## Chlorine atoms in a flange slot: a two-node model

Chlorine atoms enter a slot between two parallel steel flange faces at spacing $w$. An O-ring, represented by a flat surface filling the gap, closes the slot at depth $H$. A model with two unknown densities contains both the exponential attenuation and the end factor.

### Premises

The state is steady and isothermal, with no gas flow in the slot and no loss of atoms in the gas phase. The density at the mouth, $z=0$, is held at $n_0$. All quantities are uniform along the second direction of the flange faces.

A surface with small loss probability $\gamma$ removes $\gamma\bar v n/4$ atoms per unit area and time, where $\bar v=\sqrt{8k_BT/(\pi m)}$. The walls have loss probability $\gamma$ and the seal has $\gamma_s$. The density is taken as uniform across the gap. The exposure of the seal is the incident flux $\bar v n(H)/4$, so its ratio to the incident flux at the mouth, $\bar v n_0/4$, is $n(H)/n_0$.

### Two balances

Place nodes at $z=0,\ a,\ 2a$ with $a=H/2$. Node 1 represents a cell of length $a$. Node 2 lies at the seal and represents a cell of length $a/2$. Per unit flange width, diffusion carries $Dw(n_{j-1}-n_j)/a$ from one node to the next. The two walls remove $a\gamma\bar v n_1/2$ in the first cell and $a\gamma\bar v n_2/4$ in the second, and the seal removes $w\gamma_s\bar v n_2/4$. Division by $Dw/a$ gives

$$
(2+K)n_1-n_2=n_0,\qquad -n_1+\left(1+\tfrac K2+S\right)n_2=0,
$$

$$
K=\frac{a^2}{L^2},\qquad L=\sqrt{\frac{2Dw}{\gamma\bar v}},\qquad S=\frac{\gamma_s\bar v a}{4D}.
$$

Define $\theta>0$ by $\cosh\theta=1+K/2$, which is equivalent to $\sinh(\theta/2)=a/(2L)$. Eliminating $n_1$ gives

$$
\frac{n_2}{n_0}=\frac{1}{2\cosh\theta(\cosh\theta+S)-1}
=\frac{1}{\cosh2\theta+B\sinh2\theta},\qquad B=\frac{S}{\sinh\theta}.
$$

Separating the growing exponential in the denominator,

$$
\frac{n_2}{n_0}=E\,e^{-2\theta},\qquad
E=\frac{2}{1+B+(1-B)e^{-4\theta}}.
$$

This is an exact solution of the two balances. For $B=1$ the end factor is $E=1$, and each step multiplies the density by $e^{-\theta}$. For $B=0$ the seal removes no atoms, and $n_2/n_0=1/\cosh2\theta$.

### The general statement

In the continuum the same balance reads $n''=n/L^2$, with $-Dn'(H)=\gamma_s\bar v n(H)/4$ at the seal. Its solution gives

$$
\frac{n(H)}{n_0}=\frac{1}{\cosh(H/L)+\beta\sinh(H/L)},\qquad
\beta=\frac{\gamma_s\bar v L}{4D}.
$$

For $H\gg L$ this becomes

$$
\frac{n(H)}{n_0}\simeq\frac{2}{1+\beta}\,e^{-H/L}.
$$

The two-node result has the same form, with $2\theta$ in place of $H/L$ and $B$ in place of $\beta$. With $N$ intervals, $a=H/N$ and

$$
\frac{n_N}{n_0}=\frac{1}{\cosh N\theta_N+B_N\sinh N\theta_N},
$$

$$
\theta_N=2\,\mathrm{arsinh}\frac{H}{2NL},\qquad
B_N=\frac{\beta}{\sqrt{1+H^2/(4N^2L^2)}}.
$$

As $N\to\infty$, $N\theta_N\to H/L$ and $B_N\to\beta$. At finite $N$, $\mathrm{arsinh}\,x<x$ for $x>0$ makes $N\theta_N<H/L$, and also $B_N<\beta$. The discrete model therefore gives a larger seal exposure than the continuum.

### Numbers

Take $T=300$ K, a pressure of 1 Torr, $m=35.45$ amu, $w=1$ mm and $H=10$ mm. The assumed model parameters are $D=100$ cm²/s at this pressure, $\gamma=0.005$ and $\gamma_s=0.02$. Then $\bar v=423$ m/s, $L=3.07$ mm and $\beta=0.651$. The elementary relation $D=\lambda\bar v/3$ gives a mean free path $\lambda=70.9$ µm, less than a tenth of the gap.

| Intervals $N$ | Exponent $N\theta_N$ | End factor | Relative exposure $n_N/n_0$ |
|---|---:|---:|---:|
| 2 | 2.97 | 1.33 | 0.0680 |
| 4 | 3.17 | 1.25 | 0.0524 |
| 8 | 3.23 | 1.22 | 0.0482 |
| $\infty$ | 3.25 | 1.21 | 0.0468 |

The two-node exposure is 1.45 times the continuum value. The long-slot end factor $2/(1+\beta)=1.21$ agrees with the full continuum factor to within one part in a thousand.

The plot below shows the relative seal exposure against the slot depth $H$, with $T=300$ K, $w=1$ mm, $D=100$ cm²/s, $\gamma=0.005$ and $\gamma_s=0.02$ held fixed. The discrete models lie above the continuum curve by a factor that grows with depth, and four intervals stay closer to it than two. The long-slot form is too high in a shallow slot and merges with the continuum curve as the slot deepens.

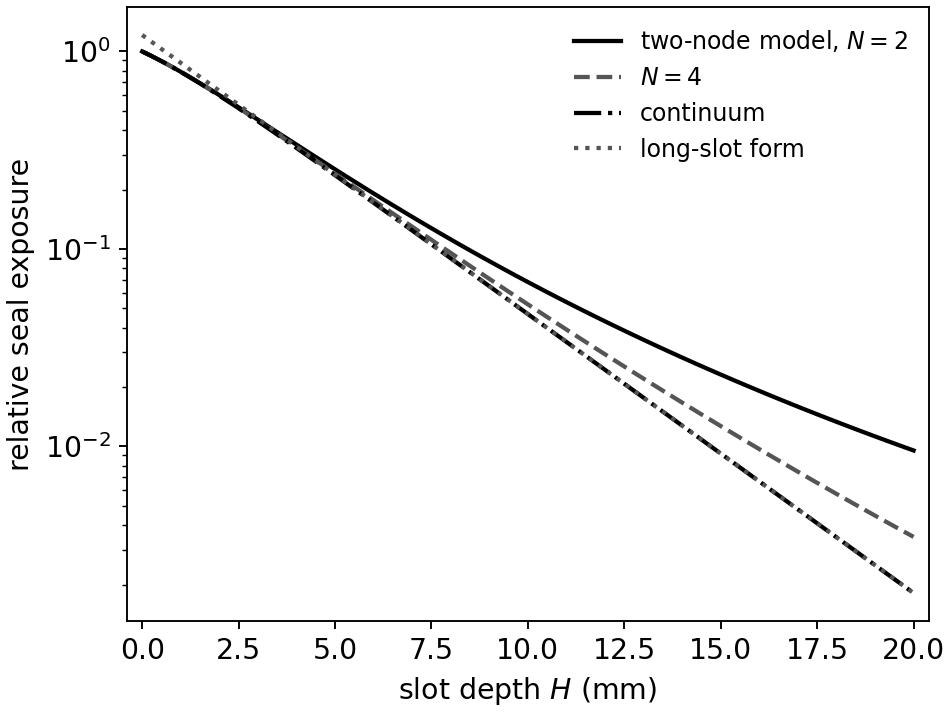

The uniform-gap premise can also be tested. With $x$ measured from the midplane, Laplace's equation has the solution $n\propto\cos(\kappa x)e^{-\kappa z}$. Wall loss requires

$$
\kappa\tan\frac{\kappa w}{2}=\frac{\gamma\bar v}{4D}.
$$

For $\kappa w\ll1$, $\tan(\kappa w/2)\simeq\kappa w/2$, and hence $1/\kappa\simeq L$. The lowest positive root for the present parameters gives $1/\kappa=3.09$ mm, within 1 percent of $L$. Thus the two-node model reproduces the structure of the attenuation law exactly, and refining the nodes brings its decay length and end factor to their continuum values.